# Thermal near field above a model SiC surface

## Problem

A SiC wafer at 300 K is modelled as an isotropic, local, nonmagnetic half-space facing vacuum. At photon energy $\hbar\omega=$ 0.115 eV its permittivity $\varepsilon=\varepsilon_1+i\varepsilon_2$ has the assumed values $\varepsilon_1=$ −2 and $\varepsilon_2=$ 0.2. For a point at height $z=$ 50 nm, find

1. the symmetrised electric-field spectrum produced by the wafer, and its temperature-dependent part;
2. its ratio to the spectrum in empty space at the same temperature.

Use the electrostatic limit for the near field.

**Conventions.** $\mathbf E(t)=\int_{-\infty}^{\infty}\mathbf E(\omega)e^{-i\omega t}d\omega$ and $\langle E_i(\omega)E_j^*(\omega')\rangle=S_{ij}\,\delta(\omega-\omega')$, symmetrised. The Green tensor obeys $LG=1$ with $L=\nabla\times\nabla\times-k_0^2\varepsilon$ and $k_0=\omega/c$. A current gives $\mathbf E=i\omega\mu_0\int G\,\mathbf j\,d^3s$.

## Solution

**Step 1: absorption identity.** Give the vacuum an infinitesimal loss, so that fields decay and $\nabla\times\nabla\times$ is Hermitian. Then

$$G-G^\dagger=G(L^\dagger-L)G^\dagger=2ik_0^2\,G\varepsilon_2G^\dagger .$$

Reciprocity makes the left side $2i\,\mathrm{Im}\,G$, hence

$$\mathrm{Im}\,G(\mathbf r,\mathbf r')=\frac{\omega^2}{c^2}\int\varepsilon_2(\mathbf s)\,G(\mathbf r,\mathbf s)\,G^\dagger(\mathbf r',\mathbf s)\,d^3s .$$

**Step 2: field spectrum.** In thermal equilibrium, Rytov's noise currents are uncorrelated between points and directions, with strength $(\hbar\varepsilon_0\omega^2\varepsilon_2/2\pi)\coth(\hbar\omega/2k_BT)$. Inserting them in $\mathbf E$ and using Step 1 gives

$$S_{ij}=\frac{\hbar\mu_0\omega^2}{2\pi}\coth\!\left(\frac{\hbar\omega}{2k_BT}\right)\mathrm{Im}\,G_{ij}.$$

**Step 3: the wafer's share.** Matching the potential and normal displacement at the surface multiplies the vacuum dipole field inside the wafer by $2/(\varepsilon+1)$. By reciprocity, a source in the wafer at distance $R$ and direction $\hat{\mathbf R}$ from the point has

$$G=\frac{2}{\varepsilon+1}\,\frac{c^2}{4\pi\omega^2R^3}\,(3\hat{\mathbf R}\hat{\mathbf R}-1).$$

The squared bracket has trace 6, and $\int R^{-6}d^3s=\pi/(6z^3)$ over the wafer. The identity then yields

$$\mathrm{Tr}\,\mathrm{Im}\,G=\frac{c^2\varepsilon_2}{4\pi\omega^2z^3|\varepsilon+1|^2},\qquad
S=\frac{\hbar}{8\pi^2\varepsilon_0z^3}\,\frac{\varepsilon_2}{|\varepsilon+1|^2}\coth\!\left(\frac{\hbar\omega}{2k_BT}\right),$$

where $S=\sum_iS_{ii}$.

**Step 4: numbers.**

| Factor | Value |
|---|---|
| $\hbar/(8\pi^2\varepsilon_0z^3)$ | 0.00121 V² s m⁻² |
| $\varepsilon_2/\lvert\varepsilon+1\rvert^2$ | 0.192 |
| $\coth(\hbar\omega/2k_BT)$ | 1.024 |

The product is $S=$ **2.38 × 10⁻⁴ V² s m⁻²**. Since $\coth(x/2)=1+2/(e^x-1)$, the temperature-dependent part is **5.49 × 10⁻⁶ V² s m⁻²**. The zero-point part is the larger one here.

**Step 5: comparison with empty space.** In a transparent bulk of index $n$, with $k=n\omega/c$, the trace of $\mathrm{Im}\,G$ at separation $R$ is $2\sin(kR)/(4\pi R)$, which tends to $n\omega/(2\pi c)$ as $R\to0$. Setting $n=1$,

$$\frac{S}{S_{\rm vac}}=\frac{\varepsilon_2}{2|\varepsilon+1|^2(k_0z)^3}.$$

With $k_0z=$ 0.0291, the ratio is **3890**.

Wafers with $\varepsilon_2=$ 0.2 and $\varepsilon_2=$ 0.6 are compared through their ratios $S/S_{\rm vac}$ as $\varepsilon_1$ varies, with $z=$ 50 nm and $\hbar\omega=$ 0.115 eV held fixed. Both curves peak at $\varepsilon_1=-1$, where the smaller loss gives the larger ratio. At the model wafer's $\varepsilon_1=$ −2 the order is reversed.

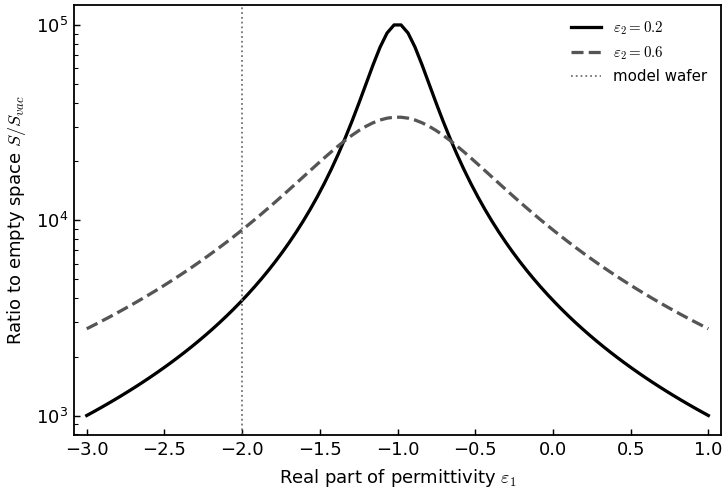

**Mode density of the bulk.** Positive and negative frequencies together give $\langle E^2\rangle_\omega=2S$ per unit positive $\omega$. Brillouin's energy density for transparent media is $\varepsilon_0nn_g\langle E^2\rangle_\omega$, with $n_g=n+\omega\,dn/d\omega$. Dividing by the mean mode energy $(\hbar\omega/2)\coth(\hbar\omega/2k_BT)$ gives

$$\rho(\omega)=\frac{n^2n_g\omega^2}{\pi^2c^3},$$

which is 115 s m⁻³ for vacuum at this frequency.